Dear colleague,

The positions of the subbands in a perpendicular band of a symmetric top follow from the band centre, the rotational constants and one Coriolis constant $\zeta$. I derive them here for a doubly degenerate ($E$) fundamental, in a form that you can use in both $D_{2d}$ and $C_{3v}$, and then evaluate them for a model of the four $E$ fundamentals $\nu_8$ to $\nu_{11}$ of allene.

\paragraph{Premises.}
The molecule is in a nondegenerate electronic state, no static field acts on it, and its energy contains no spin terms. The molecule-fixed axes are right-handed and satisfy the Eckart conditions; $z$ is the top axis and $xz$ is a mirror plane. Angular momenta are in units of $\hbar$, and energies are divided by $hc$. A prime marks the upper level and a double prime the vibrational ground level. The results hold under four further premises.

First, the vibrations are harmonic and the inertia tensor keeps its equilibrium value, with moments $I_A$ about $z$ and $I_B$ about $x$ and $y$. If $\mathbf J$ is the total angular momentum and $\mathbf G$ that of the vibrations, the frame carries $\mathbf J-\mathbf G$, and
\begin{equation}\label{eq:H}
H=H_{\rm vib}+A(J_z-G_z)^2+B\left[(J_x-G_x)^2+(J_y-G_y)^2\right],
\end{equation}
with $A=\hbar/(4\pi cI_A)$ and $B=\hbar/(4\pi cI_B)$. Second, the $E$ level coincides with no other vibrational level, and the rotational terms are taken in first order: matrix elements between different vibrational levels are dropped. Third, $A$ and $B$ may take their own values in each level, but no further term, such as centrifugal distortion or $l$-type doubling, is added. Fourth, absorption is by an electric dipole moment linear in the normal coordinates.

\paragraph{Symmetry.}
The group $D_{2d}$ is generated by the mirror $xz$ and the operation $S_4:(x,y,z)\to(-y,x,-z)$, and $C_{3v}$ by the mirror and $C_3$. On the pair $(x,y)$ the mirror acts as ${\rm diag}(1,-1)$, and the other generator as a rotation through $\alpha=\pi/2$ or $2\pi/3$. I choose the normal coordinates $(Q_x,Q_y)$ of the $E$ mode to transform like $(x,y)$.

Two facts follow. A matrix acting on this pair that commutes with the mirror is diagonal, and if it also commutes with the rotation its diagonal entries are equal, because $\sin\alpha\ne0$. It is therefore a multiple of the unit matrix, which is Schur's lemma for this case. Further, each group contains a proper rotation $C$ about $z$, namely $S_4^2$ or $C_3$, that leaves no nonzero vector of the $xy$ plane unchanged.

\paragraph{The vibrational angular momentum.}
Write the displacement of atom $a$, of mass $m_a$, as $\mathbf d_a=m_a^{-1/2}\sum_s\mathbf e_{as}Q_s$, with orthonormal mode vectors $\mathbf e_{as}$. Inserting this in $\sum_a m_a\mathbf d_a\times\dot{\mathbf d}_a$ and putting the conjugate momentum $P_t$ in place of $\dot Q_t$ gives the operator $\mathbf G$:
\begin{equation}\label{eq:G}
\hbar\mathbf G=\sum_{s,t}\boldsymbol\zeta_{st}\,Q_sP_t,\qquad
\boldsymbol\zeta_{st}=\sum_a\mathbf e_{as}\times\mathbf e_{at}=-\boldsymbol\zeta_{ts}.
\end{equation}
Since $\boldsymbol\zeta_{ss}=0$, each term changes the quantum numbers of two different oscillators by one. Hence $\mathbf G$ has no expectation value in the ground level. Within the fundamental, the terms that survive are those in which $s$ and $t$ are the two partners, and they add up to $\boldsymbol\zeta_{xy}L$, where
\begin{equation}
L=(Q_xP_y-Q_yP_x)/\hbar .
\end{equation}
The rotation $C$ leaves $L$ unchanged, so it must leave the vector $\boldsymbol\zeta_{xy}$ unchanged, and this vector lies along $z$. Within the level, therefore,
\begin{equation}\label{eq:zeta}
G_x=G_y=0,\qquad G_z=\zeta L,\qquad
\zeta=\sum_a(\mathbf e_{ax}\times\mathbf e_{ay})_z .
\end{equation}
The Cauchy--Schwarz inequality gives $|\zeta|\le1$. The sign of $\zeta$ is fixed by my convention: by the lemma, another orthonormal pair transforming like $(x,y)$ can differ from $(Q_x,Q_y)$ by a common sign alone, which cancels in \eqref{eq:zeta}.

To diagonalise $L$, put $Q_x=q_0(a_x+a_x^\dagger)$ and $P_x=i\hbar(a_x^\dagger-a_x)/(2q_0)$, and likewise for $y$, with $q_0=\sqrt{\hbar/2\omega}$ and $\omega$ the angular frequency of the mode. Then $L=i(a_xa_y^\dagger-a_x^\dagger a_y)$. On the states with one quantum in $Q_x$ or in $Q_y$ it acts as $L|x\rangle=i|y\rangle$ and $L|y\rangle=-i|x\rangle$, so that
\begin{equation}\label{eq:l}
|l\rangle=\frac{|x\rangle+il|y\rangle}{\sqrt{2}},\qquad L|l\rangle=l|l\rangle,\qquad l=\pm1 .
\end{equation}

\paragraph{The two stacks.}
The components of $\mathbf J$ act on the orientation and those of $\mathbf G$ on the normal coordinates, so the two commute, and \eqref{eq:H} expands to
\begin{equation}
\begin{split}
H={}&H_{\rm vib}+\left[AG_z^2+B(G_x^2+G_y^2)\right]+B\mathbf J^2\\
&+(A-B)J_z^2-2AJ_zG_z-2B(J_xG_x+J_yG_y).
\end{split}
\end{equation}
The square bracket is a vibrational operator invariant under the group, so by the lemma it is a constant within the $E$ level. I define the band centre $\nu_0$ as the difference between the two levels of $H_{\rm vib}$ plus this bracket; it thus contains the term $A'\zeta^2$. By \eqref{eq:zeta} the last term vanishes within the level, and the one before it becomes $-2\zeta A'J_zL$.

What remains is diagonal in the products of $|l\rangle$ with the symmetric-top functions $|JkM\rangle$. Here $k$ is the signed eigenvalue of $J_z$, $M$ is the projection on the laboratory axis $Z$, and $J\ge|k|$. The term values are
\begin{align}
F''&=B''J(J+1)+(A''-B'')k^2,\label{eq:lower}\\
F'&=\nu_0+B'J(J+1)+(A'-B')k^2-2\zeta A'kl.\label{eq:upper}
\end{align}
For given $J$, $M$ and $K'=|k|\ge1$, the four upper states form two pairs. The pairs with $kl=+K'$ make up the $(+l)$ stack, and those with $kl=-K'$ the $(-l)$ stack. Their separation is the first-order Coriolis splitting,
\begin{equation}\label{eq:split}
F'(-l)-F'(+l)=4\zeta A'K'.
\end{equation}
It is independent of $J$, and for positive $\zeta$ the $(+l)$ stack is the lower one. The states with $K'=0$ are not split.

\paragraph{Which stack a transition reaches.}
The matrix that connects $(\mu_x,\mu_y)$ with $(Q_x,Q_y)$ commutes with the group, since both pairs transform alike. The part of the dipole moment due to this mode is therefore $\mu_x=\mu_1Q_x$, $\mu_y=\mu_1Q_y$, with one constant $\mu_1$ that I take to be nonzero. The component $\mu_z$ is invariant under $C$, whereas no nonzero combination of $Q_x$ and $Q_y$ is, so $\mu_z$ has no such part: the band is perpendicular. From \eqref{eq:l},
\begin{equation}
\langle l|\mu_x|0\rangle=\frac{\mu_1q_0}{\sqrt{2}},\qquad
\langle l|\mu_y|0\rangle=-il\,\frac{\mu_1q_0}{\sqrt{2}}.
\end{equation}
Let the light be polarised along $Z$, and use Euler angles $(\phi,\theta,\chi)$ in the $z$-$y$-$z$ convention. The direction cosines of $Z$ with $x$ and $y$ are $-\sin\theta\cos\chi$ and $\sin\theta\sin\chi$, which gives
\begin{equation}\label{eq:dip}
\langle l|\mu_Z|0\rangle=-\frac{\mu_1q_0}{\sqrt{2}}\,\sin\theta\,e^{il\chi}.
\end{equation}
In this convention $J_z=-i\,\partial/\partial\chi$, so $|JkM\rangle$ depends on $\chi$ through $e^{ik\chi}$. The transition moment then contains the integral of $e^{i(k''+l-k')\chi}$ over a full turn, which vanishes unless
\begin{equation}\label{eq:sel}
k'=k''+l .
\end{equation}

Write $K=|k''|$ and introduce the integer $n=k''l$, which is $+K$ or $-K$. Multiplying \eqref{eq:sel} by $l$ gives
\begin{equation}\label{eq:n}
k'l=n+1 .
\end{equation}
If $n=+K$, then $k'l=K+1$: the transition has $\Delta K=+1$ and ends in the $(+l)$ stack. If $n=-K$ with $K\ge1$, then $k'l=-(K-1)$: the transition has $\Delta K=-1$ and ends in the $(-l)$ stack, or for $K=1$ in the unsplit states $K'=0$. Each subband, labelled by $n$, thus reaches one stack, and the splitting \eqref{eq:split} displaces its lines without doubling them.

The function \eqref{eq:dip} is a rotation matrix element of rank one. By the Clebsch--Gordan series, the squared transition moment summed over $M$ is proportional to $(J''+\frac{1}{2})\langle J''k'',1\,l|J'k'\rangle^2$, so that $\Delta J=0,\pm1$. For the Q branch, $J'=J''=J\ge1$, the squared coefficient is
\begin{equation}
\langle Jk'',1\,l|J\,k''+l\rangle^2=\frac{1}{2}\frac{(J-n)(J+n+1)}{J(J+1)},
\end{equation}
which is positive for $J\ge\max(K,K')$. Every subband therefore has a Q branch.

\paragraph{Subband origins and their spacing.}
Subtract \eqref{eq:lower} from \eqref{eq:upper}, using $k''^2=n^2$ and, from \eqref{eq:n}, $k'^2=(n+1)^2$. The lines lie at $\nu(n)+B'J'(J'+1)-B''J''(J''+1)$, with the subband origin
\begin{equation}\label{eq:origin}
\nu(n)=\nu_0+(A'-B')(n+1)^2-2\zeta A'(n+1)-(A''-B'')n^2 .
\end{equation}
Collecting powers of $n$ and setting $n=\pm K$ gives the result,
\begin{equation}\label{eq:result}
\begin{split}
\nu(\pm K)={}&\nu_0+\left[A'(1-2\zeta)-B'\right]+2\left[A'(1-\zeta)-B'\right](\pm K)\\
&+\left[(A'-B')-(A''-B'')\right]K^2 .
\end{split}
\end{equation}
The upper sign belongs to $\Delta K=+1$ with $K\ge0$, and the lower sign to $\Delta K=-1$ with $K\ge1$. Both series lie on one parabola in $n$. If $D$ denotes the coefficient of $K^2$, neighbouring origins are separated by
\begin{equation}\label{eq:spacing}
\nu(n+1)-\nu(n)=2\left[A'(1-\zeta)-B'\right]+(2n+1)D .
\end{equation}
The Q lines lie at $\nu(n)+(B'-B'')J(J+1)$. When the two levels have the same constants $A$ and $B$, each Q branch collapses onto its origin, and the Q branches are equally spaced by
\begin{equation}\label{eq:S}
S=2\left[A(1-\zeta)-B\right].
\end{equation}
The $\Delta K=+1$ subbands then lie on the high-wavenumber side if $\zeta<1-B/A$, and on the low side if $\zeta>1-B/A$.

Equation \eqref{eq:origin} also limits what you can extract from a fit. Add the same amount $\epsilon$ to each of $\nu_0$, $A'$, $A''$ and the product $A'\zeta$. The origin changes by $\epsilon\,[1+(n+1)^2-2(n+1)-n^2]=0$, and no line moves. To obtain $\zeta$ from the line positions of this band, you need one of these four quantities from elsewhere.

\paragraph{The $E$ modes of the allene frame.}
Place three carbon atoms on the axis at $z=R,0,-R$, two hydrogen atoms at $(\pm b,0,z_{\rm H})$ and two at $(0,\pm b,-z_{\rm H})$. With C--H length $r$ and HCH angle $2\beta$, we have $b=r\sin\beta$ and $z_{\rm H}=R+r\cos\beta$, and
\begin{equation}
I_A=m_{\rm H}(2b)^2,\qquad I_B=2\left[m_{\rm C}R^2+m_{\rm H}(2z_{\rm H}^2+b^2)\right].
\end{equation}
A displacement pattern that transforms like $x$ is odd under the mirror $yz$ and even under $xz$. This leaves six amplitudes: the $x$ displacements $\xi_+,\xi_0,\xi_-$ of the upper, central and lower carbon atoms, the common $x$ displacements $u$ of the upper and $v$ of the lower hydrogen pair, and the $z$ displacements $\pm w$ of the hydrogen atoms at $x=\pm b$. One combination is a translation and one a rotation about $y$. The other four are the $E$ vibrations, which I number $\nu_8$ to $\nu_{11}$ in order of decreasing wavenumber.

The $y$ partner of a pattern is its image under $S_4$, which turns $x$ displacements into $y$ displacements and exchanges the two ends. In it the carbon atoms move along $y$ by $\xi_-,\xi_0,\xi_+$, the upper hydrogen pair by $v$ and the lower pair by $u$. Normalise the mass-weighted vector
\begin{equation}
\mathbf f=\left(\sqrt{m_{\rm C}}\,\xi_+,\sqrt{m_{\rm C}}\,\xi_0,\sqrt{m_{\rm C}}\,\xi_-,\sqrt{2m_{\rm H}}\,u,\sqrt{2m_{\rm H}}\,v,\sqrt{2m_{\rm H}}\,w\right)
\end{equation}
to unit length. Then \eqref{eq:zeta} becomes
\begin{equation}\label{eq:form}
\zeta=m_{\rm C}(\xi_0^2+2\xi_+\xi_-)+4m_{\rm H}uv=f_2^2+2f_1f_3+2f_4f_5 .
\end{equation}
This quadratic form has trace 1, so its values on the six orthonormal modes add up to 1. The translation contributes 1. The rotation has $(\xi_+,\xi_0,\xi_-,u,v,w)=(R,0,-R,z_{\rm H},-z_{\rm H},-b)/\sqrt{I_B}$ and contributes $-1+\frac{1}{2}I_A/I_B=-1+\frac{1}{2}B/A$. For the four vibrations it follows, with \eqref{eq:S}, that
\begin{equation}\label{eq:sum}
\sum_t\zeta_t=1-\frac{1}{2}\frac{B}{A},\qquad \sum_tS_t=6(A-B)-B,
\end{equation}
whatever the harmonic force constants are.

The individual $\zeta_t$ require a potential. To first order in the displacements, one upper C--H bond lengthens and the other shortens by $\sigma$. The upper methylene group rocks in its plane by the angle $\rho$ and the lower one wags out of its plane by $\tau$, each relative to its C=C bond, and the carbon chain bends by $\gamma$. Projecting the displacements along and across the bonds gives
\begin{align}
\sigma&=(u-\xi_+)\sin\beta+w\cos\beta, &
\rho&=\frac{(u-\xi_+)\cos\beta-w\sin\beta}{r}-\frac{\xi_+-\xi_0}{R},\\
\gamma&=\frac{\xi_++\xi_--2\xi_0}{R}, &
\tau&=\frac{v-\xi_-}{r\cos\beta}-\frac{\xi_--\xi_0}{R}.
\end{align}
All four vanish for the translation and the rotation. As the model potential I take
\begin{equation}
V=k_\sigma\sigma^2+\frac{1}{2}\left(k_\rho\rho^2+k_\tau\tau^2+k_\gamma\gamma^2\right).
\end{equation}
The four nonzero eigenvalues of the matrix $\partial^2V/\partial f_i\,\partial f_j$ are the $\omega_t^2$, and its unit eigenvectors give the $\zeta_t$ through \eqref{eq:form}.

\paragraph{Numerical illustration.}
The masses are $m_{\rm C}=12$~amu and $m_{\rm H}=1.008$~amu. I assume the geometry $R=1.3$~\AA, $r=1.1$~\AA\ and $\beta=60^\circ$. I also assume the force constants $k_\sigma=30$~eV\,\AA$^{-2}$, $k_\rho=6$~eV, $k_\tau=1.2$~eV and $k_\gamma=2.5$~eV, with angles in radians, and the equilibrium rotational constants in both levels. The numbers below are thus first-order results for this model, not measured properties of allene.

The geometry gives $A=4.607$~cm$^{-1}$ and $B=0.300$~cm$^{-1}$. The table lists the harmonic wavenumber, the Coriolis constant, the splitting \eqref{eq:split} at $K'=1$, the offset of the $K=0$ subband from \eqref{eq:result}, and the spacing \eqref{eq:S}. All entries except $\zeta$ are in cm$^{-1}$.

\begin{center}
\begin{tabular}{lrrrrr}
\hline
Mode & $\omega/2\pi c$ & $\zeta$ & $4\zeta A$ & $\nu(0)-\nu_0$ & $S$\\
\hline
$\nu_8$ & $3023.7$ & $0.001$ & $0.02$ & $4.30$ & $8.60$\\
$\nu_9$ & $992.2$ & $0.373$ & $6.87$ & $0.87$ & $5.18$\\
$\nu_{10}$ & $859.2$ & $-0.267$ & $-4.91$ & $6.76$ & $11.07$\\
$\nu_{11}$ & $367.5$ & $0.860$ & $15.85$ & $-3.62$ & $0.69$\\
\hline
\end{tabular}
\end{center}

The Coriolis constants add up to $0.967$ and the spacings to $25.54$~cm$^{-1}$, as \eqref{eq:sum} requires. Without the Coriolis term you would find the same spacing, $2(A-B)=8.61$~cm$^{-1}$, in all four bands. With it, the model's $\nu_8$ keeps that spacing to within one percent, while $\nu_{11}$, which has the largest $\zeta$, has the most closely spaced Q branches, $0.69$~cm$^{-1}$ apart.

The subband index $n$ runs along the horizontal axis of the figure, which shows the origins \eqref{eq:result} of the four model bands, measured from $\nu_0$, with the equilibrium $A$ and $B$ in both levels. The Q branches lie at the integer values of $n$ on straight lines of slope $S$, steepest for $\nu_{10}$, whose $\zeta$ is negative, and almost flat for $\nu_{11}$. All four lines cross at $n=-1$, where $\nu-\nu_0=-(A-B)=-4.31$~cm$^{-1}$ whatever $\zeta$ is, because this subband ends in the unsplit states $K'=0$.

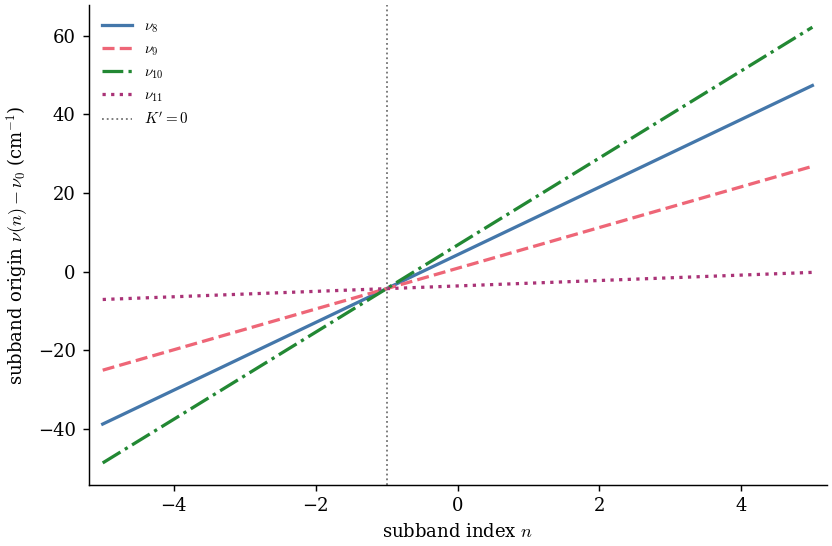

With best regards